FORMING VOLTAGE DISTRIBUTION UNDER A LINEAR RAMP

1. Conventions and statement of the result

Forming is the first transition of a pristine filament memory cell from its insulating state to a conducting one. A test at constant voltage assigns each cell a forming time, and a test with a rising voltage assigns it a forming voltage. The two distributions are connected once it is known how stress received at one voltage carries over to another. Route A below states that rule as a premise about the population and follows it through a staircase of voltage steps. Route B solves the rate equation for defects in a model oxide and computes both tests from it.

Throughout, V is the magnitude of the voltage across the oxide. Its polarity is fixed, and the temperature is constant. The cells are statistically identical, every cell is pristine at time t = 0, and a cell that has formed stays formed. F is the probability that a cell has formed, which is also the expected formed fraction of an array, and S = 1 − F is the survival probability. The cumulative hazard H is defined by

   H = −ln S,   so that   F = 1 − exp(−H).   (1)

A Weibull plot shows ln H against the logarithm of time or of voltage. A distribution is Weibull when this plot is a straight line. The gradient of the line is the Weibull slope, and the time or voltage at which H = 1 is the scale. At the scale the formed fraction is 1 − 1/e = 0.632, which gives the voltage scale its name V₆₃.

At constant voltage the forming times are Weibull with slope b and a scale τ that follows a power law:

   H = [t/τ(V)]^b,   τ(V) = t₀ (V/V₀)^(−m).   (2)

Here b > 0 and m > 0 do not depend on voltage, V₀ is a reference voltage, and t₀ is the time scale at that voltage.

The ramp is V = rt with a constant rate r > 0. The result to be derived is that, when stress accumulates in the way specified by either route, the forming voltages are Weibull as well:

   F(V) = 1 − exp[−(V/V₆₃)^β],   β = b(m + 1),   (3)

   V₆₃ = [(m + 1) r t₀ V₀^m]^(1/(m+1))
       = V₀ [(m + 1) r t₀/V₀]^(1/(m+1)).   (4)

The second form of (4) shows that the units are right, since r t₀/V₀ is a pure number.

2. Route A: joining constant-voltage curves along a staircase

Step A1. The continuation rule

Equation (2) gives one curve of F against t for each voltage, and a rule is needed for passing from one curve to another. Route A takes the following premise, called cumulative exposure. When the voltage changes, the population continues along the constant-voltage curve of the new voltage, starting from the point at which that curve has the formed fraction already reached. The past thus acts on the future through the present value of F and through nothing else.

Step A2. One change of voltage

Hold the cells at V₁ for a time t₁, and then at V₂ for a time t₂. Write τ₁ = τ(V₁) and τ₂ = τ(V₂). At the end of the first interval, H = (t₁/τ₁)^b. The curve for V₂ reaches the same value at an equivalent time t* that satisfies (t*/τ₂)^b = (t₁/τ₁)^b. Because both curves have the same slope b, the exponent drops out:

   t* = t₁ τ₂/τ₁.   (5)

The second interval moves the population along the curve for V₂ from t* to t* + t₂. At its end,

   H = [(t* + t₂)/τ₂]^b = (t₁/τ₁ + t₂/τ₂)^b.   (6)

The quantity that adds from one interval to the next is therefore the b-th root of H. Call it the exposure, u = H^(1/b).

Step A3. Any number of changes

Suppose that the exposure after j − 1 intervals is u(j−1). On the curve for the next voltage Vⱼ this corresponds to the equivalent time u(j−1) τ(Vⱼ). Adding the duration Δtⱼ of the new interval and dividing by τ(Vⱼ) gives u(j) = u(j−1) + Δtⱼ/τ(Vⱼ). Starting from u(0) = 0, induction gives, after J intervals,

   u(J) = Σ Δtⱼ/τ(Vⱼ),   H = u(J)^b,   (7)

where the sum runs from j = 1 to J. Each interval contributes its duration measured in units of the time scale at its own voltage.

Step A4. A staircase with mean rate r

Choose equal steps of height ΔV, so that Vⱼ = jΔV, and hold each for the time ΔV/r. Inserting the power law of (2) into (7) gives

   u(J) = [ΔV^(m+1)/(r t₀ V₀^m)] Σ j^m.   (8)

The sum can be bracketed for any m > 0. Since s^m increases with s, the term j^m is larger than the integral of s^m from j − 1 to j and smaller than the integral from j to j + 1. Adding these inequalities, and extending the upper integral down to zero, gives

   J^(m+1)/(m + 1) < Σ j^m < (J + 1)^(m+1)/(m + 1).   (9)

Define the function

   U(V) = V^(m+1)/[(m + 1) r t₀ V₀^m].   (10)

Multiply (9) by the prefactor in (8) and write V = JΔV for the last voltage applied. The result is

   U(V) < u(J) < U(V + ΔV).   (11)

Step A5. The continuous ramp

The linear ramp is taken as the limit ΔV → 0 at fixed V and r. Both bounds in (11) then tend to U(V), so the exposure on the ramp is U(V), and

   H = U(V)^b = V^(b(m+1))/[(m + 1) r t₀ V₀^m]^b.

The logarithm of H is linear in ln V with gradient b(m + 1), which proves (3). Setting H = 1 requires U = 1, that is V^(m+1) = (m + 1) r t₀ V₀^m, which proves (4).

Each part of the slope has a definite origin. The power m comes from the voltage acceleration, the added 1 comes from the time V/r spent on the ramp, and the factor b converts exposure into hazard. Equation (10) can also be written as

   U(V) = t_eq/τ(V),   t_eq = V/[(m + 1) r].   (12)

A ramp up to V therefore forms the same fraction of cells as a constant stress at V that lasts 1/(m + 1) of the ramp time. By (11), a staircase of finite step height forms a fraction that lies between the ramp values at V and at V + ΔV.

3. Route B: defect kinetics and the weakest column

Step B1. The model

Divide the oxide of one cell into N parallel columns, each joining the two electrodes and each made of n sites in series. A site is either intact or converted into a defect, which in a valence-change cell stands for an oxygen vacancy. All sites are intact at t = 0. Each converts irreversibly and independently of the others, with a probability per unit time

   k(V) = k₀ (V/V₀)^m

that is set by the present voltage. The cell forms at the moment when all n sites of any one column have converted. Neither the Weibull law (2) nor the continuation rule is used in what follows.

Step B2. One site

Let p(t) be the probability that a given site has converted. A site can convert in the interval dt if it is still intact, so

   dp/dt = k(V(t)) (1 − p),   p(0) = 0.   (13)

Dividing by 1 − p and integrating gives, for any waveform V(t),

   p = 1 − exp(−x),   x(t) = ∫₀ᵗ k(V(t′)) dt′.   (14)

Step B3. One column and one cell

The sites are independent, so a column is complete with probability p^n. The cell survives if none of its N columns is complete. The columns share no sites and are independent too, which gives

   S = (1 − p^n)^N,   H = −N ln(1 − p^n).   (15)

Equations (14) and (15) solve the model for any N and any waveform.

Step B4. Many columns

Two elementary inequalities bound (15). For x ≥ 0, the probability p = 1 − exp(−x) lies between x − x²/2 and x. For 0 ≤ q < 1, the quantity −ln(1 − q) lies between q and q/(1 − q). Applying the second with q = p^n and then the first gives, for 0 < x < 1,

   N x^n (1 − x/2)^n ≤ H ≤ N x^n/(1 − x^n).   (16)

Now let N grow while k₀ N^(1/n) is held fixed. For a given waveform and time, N x^n then stays fixed, and x falls to zero in proportion to N^(−1/n). Both correction factors in (16) tend to 1, so that

   H = N x^n   (17)

in the limit of many columns. At finite N, the bounds (16) limit the error made by using (17).

Step B5. The model at constant voltage

At constant V the integral in (14) is x = k(V) t, and (17) becomes

   H = [N^(1/n) k₀ (V/V₀)^m t]^n.   (18)

This is a Weibull distribution of forming times with a voltage-independent slope and a power-law scale. The model thus yields (2), with

   b = n,   t₀ = 1/(k₀ N^(1/n)).   (19)

Step B6. The model on a ramp

Return to (14) and insert V = rt. The integral is

   x = k₀ (r/V₀)^m t^(m+1)/(m + 1)
     = k₀ V^(m+1)/[(m + 1) r V₀^m].   (20)

Substituting this into (17) gives

   H = (N^(1/n) k₀ V^(m+1)/[(m + 1) r V₀^m])^n.   (21)

The microscopic quantities appear in (21) as n and as the product N^(1/n) k₀. These are the same two combinations that the constant-voltage test fixes through (19). Replacing them by b and 1/t₀ gives

   H = (V^(m+1)/[(m + 1) r t₀ V₀^m])^b = (V/V₆₃)^(b(m+1)),

with V₆₃ as in (4). This proves (3) and (4) a second time, and it shows that N and k₀ need not be known separately to predict the ramp.

Step B7. The ramp at finite N

The model can also be inverted without taking the limit. Solve (15) for p at a chosen formed fraction F, then (14) for x, and then (20) for V:

   x_F = −ln(1 − [1 − (1 − F)^(1/N)]^(1/n)),
   V_F = V₀ [(m + 1) r x_F/(k₀ V₀)]^(1/(m+1)).   (22)

Section 5 compares these voltages with those of the Weibull limit.

4. What each route assumes

Premises common to both

Both routes take identical, initially pristine cells at constant temperature, with irreversible forming. Both take the voltage across the oxide itself to rise as rt from zero until the cell forms. Both use a single power law, with one exponent m, from zero up to the highest voltage considered.

The voltages in that interval carry unequal weight. By (10) and (20), both U and x grow as V^(m+1). The share of either that is gathered between fV and V, for a fraction f between 0 and 1, is therefore 1 − f^(m+1).

Premises of route A

Route A takes the Weibull law (2) as an input, with the same slope b at every voltage. It adds the continuation rule and treats the ramp as the limit of fine staircases. It needs no picture of the filament, and b may be any positive number.

Combined with (2), the continuation rule has two consequences that can be read from (7). The order of the stress intervals does not affect the final formed fraction, because a sum does not depend on the order of its terms. A pause at zero voltage changes nothing, because 1/τ vanishes there. The rule thus excludes any recovery of unformed cells between stresses.

Premises of route B

Route B takes independent columns of equal length, with no defects at the start. Its conversion rate depends on the present voltage, and not on the age of a site or on the state of its neighbours. It identifies forming with the completion of the first column, with no further delay, and it takes the limit of many columns, with the error bounded by (16).

From these premises it derives the Weibull shape and the constancy of b, which route A has to assume. In return, b is restricted to the whole number n. Route B also gives the dependence on cell area, if N is proportional to that area. Multiplying the area by a factor a multiplies t₀ by a^(−1/b), according to (19). By (4) it multiplies V₆₃ by a^(−1/β) and leaves β unchanged.

How the two sets of premises are related

The defect model obeys the continuation rule. By (14) and (15), F is a strictly increasing function of x, so the present formed fraction fixes x. From then on x grows at the rate k(V), whatever the earlier waveform was. This is the premise of step A1, obtained here as a consequence.

The converse fails, because the rule can hold without sites or columns. Give each cell a fixed threshold that exceeds any value u with probability exp(−u^b), and let the cell form when ∫ dt/τ reaches that threshold. This population obeys (2) and (7) for any positive b, including values that are not whole numbers.

Why the constant-voltage law needs a further premise

Consider a third model, called here the clock model. Its hazard rate is set by the present voltage and by the time elapsed since the start of the test:

   dH/dt = b t^(b−1)/τ(V)^b.   (23)

At constant voltage, (23) integrates to (2), so no constant-voltage test distinguishes it from route A. On the ramp its right side is b (r/V₀)^(mb) t^(b(m+1)−1)/t₀^b, and integration gives

   H = (r/V₀)^(mb) t^(b(m+1))/[(m + 1) t₀^b]
     = (m + 1)^(b−1) (V/V₆₃)^β.   (24)

The slope is again β, but the scale is V₆₃ (m + 1)^(−(b−1)/β). For b ≠ 1 this differs from (4), so (4) does not follow from (2) without a premise on how stress accumulates. The two scales also depend on r in the same way. Agreement with the predicted slope and rate dependence therefore does not establish the continuation rule.

For b ≠ 1, a two-step stress separates the models. For the sequence of step A2, the clock model gives

   H = (t₁/τ₁)^b + [(t₁ + t₂)^b − t₁^b]/τ₂^b.   (25)

Equation (6) is unchanged when the two intervals are exchanged, whereas (25) can change, as the numbers at the end of section 5 show.

5. A model HfO₂ array ramped at 1 V/s

Parameters and distribution

Take an array of M = 10⁶ model HfO₂ cells, ramped at r = 1 V/s. The assumed parameters are b = 2, m = 20 and t₀ = 0.01 s at V₀ = 3 V. For route B, take n = b and an assumed N = 10000 columns, so that (19) gives k₀ = 1 s⁻¹. All the numbers below belong to this model and are not measured properties of HfO₂.

Equations (3) and (4) give β = 42 and V₆₃ = 2.643 V. The ramp reaches this voltage after 2.64 s. By (12), the same fraction would form in 0.126 s at a constant voltage V₆₃. A share of 0.99 of the exposure at V₆₃ is gathered above 2.12 V.

Solving (3) for the voltage at a chosen formed fraction gives

   V = V₆₃ [−ln(1 − F)]^(1/β).   (26)

The following list compares (26) with the finite-N result (22).

   Formed fraction;  Weibull limit (26);  finite N (22);  difference
   0.001;  2.2423 V;  2.2424 V;  0.017 mV
   0.1;  2.5053 V;  2.5055 V;  0.19 mV
   0.632;  2.6432 V;  2.6438 V;  0.63 mV
   0.999;  2.7676 V;  2.7694 V;  1.7 mV

At V₆₃ the Weibull limit has H = 1, and the site variable is x = 0.0100. The bounds (16) place the finite-N hazard between 0.99003 and 1.00010, and (15) gives 0.99011.

For a staircase with ΔV = 0.01 V at the same mean rate, (8) gives a formed fraction of 0.419 after 260 steps, at 2.60 V. The continuous ramp gives 0.394 at that voltage and 0.445 one step higher, so the staircase lies inside the bracket (11).

Mean and spread

Let η = (V/V₆₃)^β be evaluated at the forming voltage of a cell. By (3), η has the probability density exp(−η). Since V = V₆₃ η^(1/β), the mean of V^ℓ is V₆₃^ℓ times the integral of η^(ℓ/β) exp(−η) from zero to infinity. That integral is the gamma function Γ(1 + ℓ/β). Taking ℓ = 1 and ℓ = 2 gives the mean and the standard deviation:

   ⟨V⟩ = V₆₃ Γ(1 + 1/β),
   σ = V₆₃ [Γ(1 + 2/β) − Γ(1 + 1/β)²]^(1/2).   (27)

For the model array, ⟨V⟩ = 2.61 V and σ = 78.3 mV. The ratio σ/⟨V⟩ is fixed by β, so a change of ramp rate or cell area leaves it unchanged. Cells with one quarter of the area, for example, have the same β and a scale of 2.73 V.

The voltage window of the whole array

Assume that the cells form independently and that each sees the full ramp whether or not others have formed. No cell has formed with probability S^M, and all have formed with probability F^M. Setting each of these equal to a chosen probability P gives

   V_low = V₆₃ [−(ln P)/M]^(1/β),
   V_high = V₆₃ [−ln(1 − P^(1/M))]^(1/β).   (28)

With P = 0.99, the array is still entirely pristine at V_low = 1.70 V with that probability. It is entirely formed at V_high = 2.83 V with the same probability. The window extends further below V₆₃ than above it.

Recovering the constant-voltage law from ramps

By (4), V₆₃ is proportional to r^(1/(m+1)). Raising the rate to 1000 V/s moves the scale of the model array to 3.67 V. Two rates r₁ and r₂ thus determine m, the ramp slope then determines b, and (12) with U = 1 determines the time scale:

   m + 1 = ln(r₂/r₁)/ln[V₆₃(r₂)/V₆₃(r₁)],
   b = β/(m + 1),
   τ(V₆₃) = V₆₃/[(m + 1) r].   (29)

The first two relations hold for the clock model as well, while the third rests on the continuation rule.

Testing the continuation rule

With the same constant-voltage parameters, the clock model (24) has a ramp scale of 2.46 V, lower than the 2.64 V of routes A and B. For a two-step test, take V₁ = 2.6 V and V₂ = 2.8 V, and hold each for half of its own time scale: t₁ = 87.5 ms and t₂ = 19.9 ms. Equation (6) gives H = 1 and a formed fraction of 0.632 in either order. Equation (25) gives a formed fraction of 0.933 when the lower voltage comes first and 0.459 when the higher voltage comes first. If the constant-voltage curves have the same slope b at both voltages, a dependence of the forming probability on the order of the steps contradicts the continuation rule.

The step from constant voltage to the ramp, which gives (3) under the continuation rule and (24) in the clock model, is shown as a Weibull plot for r = 1 V/s, b = 2, m = 20 and t₀ = 0.01 s at V₀ = 3 V. Both give straight lines of slope β = 42, but the clock model has 21 times the hazard at every voltage and reaches H = 1 at 2.46 V instead of 2.64 V. The result of route B for N = 10000 columns can hardly be told from its Weibull limit on this scale.

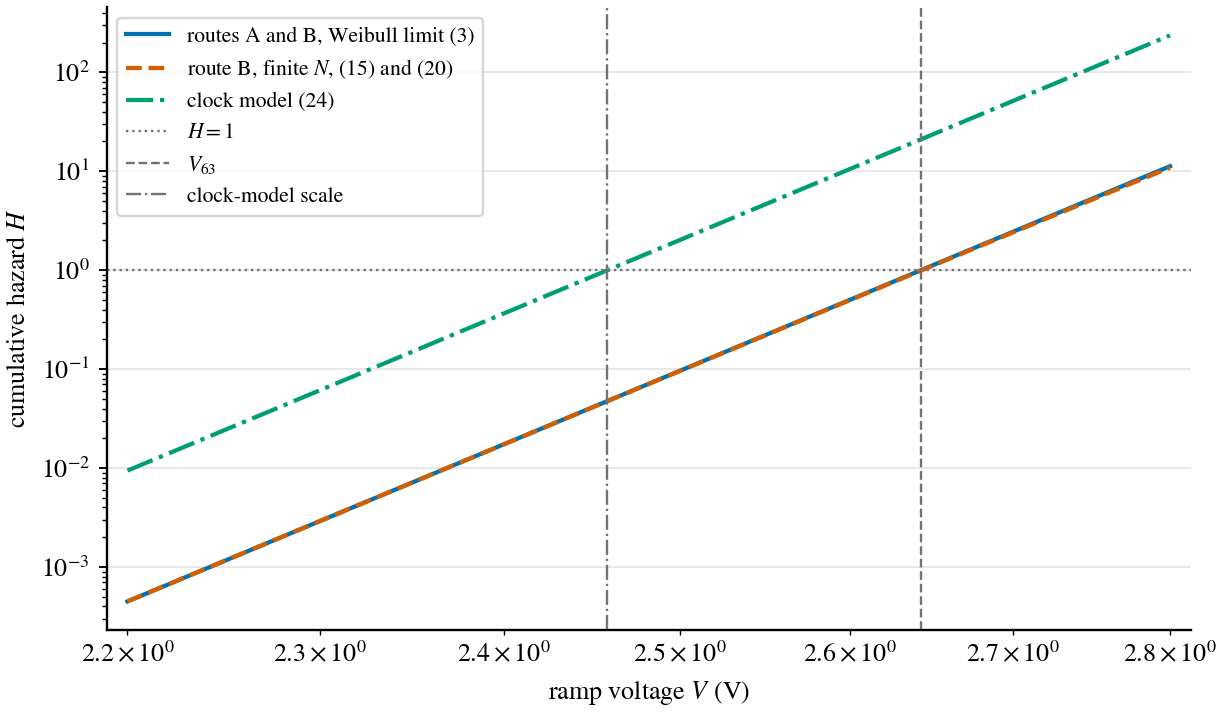

